# Oxygen-pressure window for a crystalline oxide on bare silicon

**Premises and conventions.** A film of a metal oxide lies on silicon, in contact with oxygen gas at temperature $T$ and partial pressure $p$. The gas is ideal. Its standard pressure is $p_0$ = 100 kPa. The condensed phases are pure, and the effect of gas pressure on their Gibbs energies is left out. The model admits the metal M, one oxide of M, Si and SiO₂. It excludes silicides, silicates, higher oxides of M and volatile SiO, as well as surface and interface energies. All reaction energies $g$, enthalpies $h$ and entropies $s$ are standard values at $T$ **per mole of O₂ consumed**, with $g=h-Ts$.

## Problem 1. One oxide and its oxygen pressure

Find the oxygen pressure above which an element M forms the oxide M$_x$O$_y$.

**Solution.** Per mole of O₂ the reaction is

$$\frac{2x}{y}\,\mathrm{M}+\mathrm{O_2}\rightarrow\frac{2}{y}\,\mathrm{M}_x\mathrm{O}_y .$$

If $\Delta_f G^\circ$ is the standard formation energy per mole of formula units, then

$$g_M=\frac{2}{y}\,\Delta_f G^\circ .$$

For a monoxide this is $g_M=2\Delta_fG^\circ(\mathrm{MO})$. For silicon, $g_{Si}=\Delta_fG^\circ(\mathrm{SiO_2})$.

At constant temperature the chemical potential of the gas obeys $d\mu=V_{gas}\,dp$, with the molar volume $V_{gas}=RT/p$. Integration from the standard pressure gives

$$\mu_{O_2}=\mu^\circ_{O_2}+RT\ln\frac{p}{p_0}.$$

Oxygen stands on the left of the reaction, so its pressure term enters the reaction energy with a minus sign:

$$\Delta G_M=g_M-RT\ln\frac{p}{p_0}.$$

The oxide forms when $\Delta G_M<0$, that is, when

$$\frac{p}{p_0}>\exp\!\left(\frac{g_M}{RT}\right).$$

Below this pressure the oxide decomposes into metal and oxygen. At equality the two condensed phases coexist.

## Problem 2. Two oxides compete for the oxygen

Take one mole of Si and as much M as one mole of O₂ can bind. Find the pressures at which the metal oxide and unoxidized silicon are the equilibrium phases.

**Solution.** Write $L=RT\ln(p/p_0)$. Let $\xi_M$ and $\xi_{Si}$, each between 0 and 1, be the oxidized fractions of M and Si. With the gas acting as a reservoir, the energy relative to the unoxidized state is

$$\Omega=\xi_M(g_M-L)+\xi_{Si}(g_{Si}-L).$$

This is linear in both fractions. Unless a bracket vanishes, the minimum therefore lies at one of four corners:

| Condensed phases | $\Omega$ |
|---|---|
| M + Si | $0$ |
| metal oxide + Si | $g_M-L$ |
| M + SiO₂ | $g_{Si}-L$ |
| metal oxide + SiO₂ | $g_M+g_{Si}-2L$ |

The second corner is the minimum when the first bracket is negative and the second is positive. This means $g_M<L<g_{Si}$, or

$$\boxed{\exp\!\left(\frac{g_M}{RT}\right)<\frac{p}{p_0}<\exp\!\left(\frac{g_{Si}}{RT}\right)}$$

The exponential function increases with its argument, so the interval is non-empty if and only if

$$g_M<g_{Si}.$$

The same condition follows from the exchange reaction. Subtracting the oxidation of silicon from that of the metal cancels the oxygen gas:

$$\frac{2x}{y}\,\mathrm{M}+\mathrm{SiO_2}\rightarrow\frac{2}{y}\,\mathrm{M}_x\mathrm{O}_y+\mathrm{Si},\qquad \Delta G_{ex}=g_M-g_{Si}.$$

A window exists when the metal takes oxygen from SiO₂. If instead $g_M>g_{Si}$, then for $g_{Si}<L<g_M$ the third corner is the minimum: silicon is oxidized and the metal oxide is reduced.

A further phase admitted to the model adds another competitor, and so another inequality, to the two above. It can narrow the window but cannot widen it.

## Problem 3. Temperature moves the edges

Find how each edge and the logarithmic width of the window change with temperature.

**Solution.** Let $p_M$ and $p_{Si}$ be the lower and upper edges. For either oxide, $\ln(p_i/p_0)=g_i/RT=h_i/RT-s_i/R$. At constant standard pressure $dh_i/dT=T\,ds_i/dT$, so the derivatives of $h_i$ and $s_i$ cancel:

$$\frac{d}{dT}\ln\frac{p_i}{p_0}=-\frac{h_i}{RT^2}.$$

Exothermic oxidation has $h_i<0$, and its edge rises with temperature. The logarithmic width is

$$\ln\frac{p_{Si}}{p_M}=\frac{g_{Si}-g_M}{RT},$$

and it changes as

$$\frac{d}{dT}\ln\frac{p_{Si}}{p_M}=-\frac{h_{Si}-h_M}{RT^2}.$$

When $h_M<h_{Si}$, heating narrows the window on a logarithmic pressure scale, even while both edges move up.

## Problem 4. Metal below unit activity

In beam growth the metal need not be present as a pure condensed phase. For a monoxide MO, find the lower edge when the metal has activity $a$, and the activity at which the window closes.

**Solution.** The activity is defined by $\mu_M=\mu_M^\circ+RT\ln a$, where $\mu_M^\circ$ belongs to the pure condensed metal at $T$. For an ideal atomic vapour, $a$ is the ratio of the metal's vapour pressure to its saturation pressure at $T$.

One mole of O₂ consumes two moles of M, so

$$\Delta G_M=g_M-2RT\ln a-RT\ln\frac{p}{p_0}.$$

The oxide is stable against loss of metal at this activity when

$$\frac{p}{p_0}>\frac{1}{a^2}\exp\!\left(\frac{g_M}{RT}\right).$$

Lowering $a$ raises the lower edge. The upper edge contains no metal and stays in place. The two meet at

$$a_c=\exp\!\left(-\frac{g_{Si}-g_M}{2RT}\right).$$

For $g_M<g_{Si}$ this is less than one, and the window is open for $a_c<a\le1$.

The activity also gives a second reading of the original window. A metal in equilibrium with MO at pressure $p$ has

$$a_{eq}=\left(\frac{p}{p_0}\right)^{-1/2}\exp\!\left(\frac{g_M}{2RT}\right).$$

It falls from one at the lower edge for pure metal to $a_c$ at the upper edge. At that last point MO, Si and SiO₂ coexist.

## Problem 5. A strained epitaxial oxide

A cubic monoxide film with (001) orientation is held at an equal in-plane strain $\varepsilon$ along both in-plane axes. Its top surface is free of stress. Find the change of the lower edge within linear elasticity.

**Solution.** Let $\varepsilon_z$ be the normal strain. There is no shear, and the elastic energy per unit relaxed volume is

$$w=\frac{C_{11}}{2}\left(2\varepsilon^2+\varepsilon_z^2\right)+C_{12}\left(\varepsilon^2+2\varepsilon\varepsilon_z\right).$$

Zero normal stress requires $\partial w/\partial\varepsilon_z=C_{11}\varepsilon_z+2C_{12}\varepsilon=0$. Hence

$$\varepsilon_z=-\frac{2C_{12}}{C_{11}}\,\varepsilon,\qquad
w=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\varepsilon^2 .$$

A rock-salt cube of edge $a_{ox}$ holds four formula units, so the molar volume is $V_m=N_Aa_{ox}^3/4$. One mole of O₂ makes two moles of MO. The strained film therefore has

$$g_M^{\,film}=g_M+2wV_m .$$

The lower edge is multiplied by $\exp(2wV_m/RT)$. For a mechanically stable cubic crystal, $w>0$ at non-zero strain, so either sign of strain raises this edge. The silicon substrate is taken as unstrained, and the upper edge is unchanged. The condition for a window becomes

$$g_M+2wV_m<g_{Si}.$$

With metal activity $a$ included, the full result for a strained monoxide is

$$\frac{1}{a^2}\exp\!\left(\frac{g_M+2wV_m}{RT}\right)<\frac{p}{p_0}<\exp\!\left(\frac{g_{Si}}{RT}\right).$$

The critical activity of Problem 4 likewise takes $g_M+2wV_m$ in place of $g_M$.

## Problem 6. The window for a model of BaO on Si(001)

Calculate the window at 800, 900 and 1000 K for pure metal, $a=1$. Use these data:

- **BaO thermochemistry, assumed:** formation enthalpy −550 kJ/mol and formation entropy −95 J/(mol K), per mole of BaO.
- **SiO₂ thermochemistry, assumed:** formation enthalpy −910 kJ/mol and formation entropy −175 J/(mol K), per mole of SiO₂.
- **Film strain, assumed:** $\varepsilon$ = −2 %.
- **BaO lattice constant:** 5.54 Å at 300 K (compiled value, Santana 2016).
- **BaO elastic constants:** $C_{11}$ = 126.14 GPa and $C_{12}$ = 50.03 GPa (compiled values, Oses 2018, temperature not stated).

All these values are taken as independent of temperature. Since the thermochemistry and the strain are assumed, the resulting window belongs to the model.

**Solution.** The BaO data refer to one mole of oxide, which contains half a mole of O₂. They must be doubled. At 900 K,

- $g_M$ = −929.0 kJ per mole of O₂,
- $g_{Si}$ = −752.5 kJ per mole of O₂.

Thus $g_M<g_{Si}$, and the unstrained oxide has a window.

For the strain correction, $V_m$ = 25.6 cm³/mol and $w$ = 54.6 J/cm³. The energy $2wV_m$ is 2.80 kJ per mole of O₂. At 900 K it multiplies the lower edge by 1.45.

Dividing the logarithms by $\ln 10$ gives the edges in decades:

| $T$ (K) | Lower edge, unstrained: $\log_{10}(p/p_0)$ | Lower edge, strained: $\log_{10}(p/p_0)$ | Upper edge: $\log_{10}(p/p_0)$ | Strained width (decades) |
|---|---|---|---|---|
| 800 | -61.90 | -61.71 | -50.27 | 11.44 |
| 900 | -53.92 | -53.75 | -43.67 | 10.08 |
| 1000 | -47.53 | -47.39 | -38.39 | 8.99 |

Both edges rise on heating while the width shrinks, as Problem 3 requires for these enthalpies.

In absolute pressure, the strained window at 900 K is

1.76 × 10⁻⁴⁹ Pa < $p$ < 2.12 × 10⁻³⁹ Pa.

Within it, the model has BaO and unoxidized silicon as its equilibrium phases.

## Problem 7. Metal activity and oxygen supply during growth

Keep the strained model at 900 K.

(a) Find the critical barium activity, and the lower edge at $a$ = 0.01.

(b) Oxygen gas at the substrate temperature is to supply one BaO(001) monolayer in 60 s. Find the least pressure that can do this, and compare it with the window. The mass of O₂ is 32 amu.

**Solution.** (a) With the strained formation energy,

$$a_c=\exp\!\left(-\frac{g_{Si}-g_M-2wV_m}{2RT}\right),$$

which gives $a_c$ = 9.11 × 10⁻⁶. The stated activity is larger, so the window remains open. Its lower edge moves to $\log_{10}(p/p_0)$ = -49.75, while the upper edge stays at -43.67.

(b) Let $m$ be the molecular mass and $n=p/k_BT$ the number density. The rate at which molecules strike unit area is the Maxwell average over velocities towards the surface:

$$J=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}} .$$

One rock-salt (001) layer holds two oxygen atoms per in-plane square of edge $a_{ox}(1+\varepsilon)$, which is one O₂ molecule per square. The least pressure applies when every arriving molecule gives both atoms to the film. For a monolayer time $\tau$,

$$p_{min}=\frac{\sqrt{2\pi mk_BT}}{a_{ox}^2(1+\varepsilon)^2\,\tau}.$$

The result is $p_{min}$ = 3.64 × 10⁻⁶ Pa, which lies above the upper edge of 2.12 × 10⁻³⁹ Pa. Gas that supplies this growth rate is therefore outside the equilibrium window. For silicon exposed to it, the reaction energy of oxidation is

$$\Delta G_{Si}=g_{Si}-RT\ln\frac{p_{min}}{p_0}=-RT\ln\frac{p_{min}}{p_{Si}},$$

or −573 kJ per mole of O₂. Its negative sign means that silicon brought to equilibrium with this gas oxidizes.

The two parts answer different questions. The window fixes the oxygen potential at which BaO and bare silicon coexist in equilibrium. The flux fixes the gas pressure needed to build the film in a given time. In this model no pressure of O₂ gas at the substrate temperature meets both demands, because every pressure that supplies the stated rate is at least $p_{min}$, and $p_{min}>p_{Si}$.

Can heating the substrate bring the equilibrium window up to the pressure that supplies the film? The plot shows both window edges and $p_{min}$ against temperature, for pure metal ($a=1$), a strain of −2 % and one monolayer in 60 s. The edges rise towards $p_{min}$, but at 1000 K the upper edge still lies 28 decades below it.

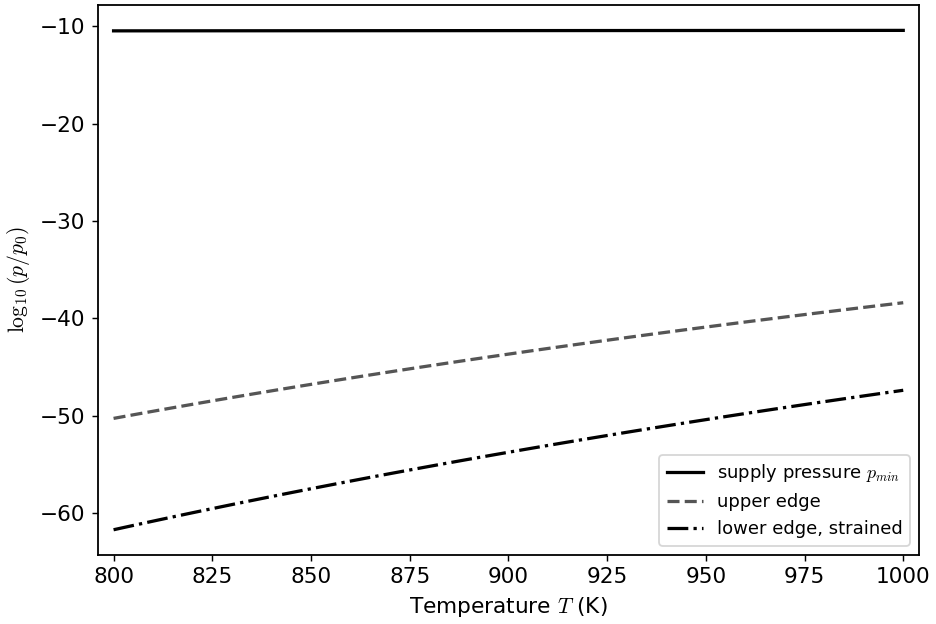

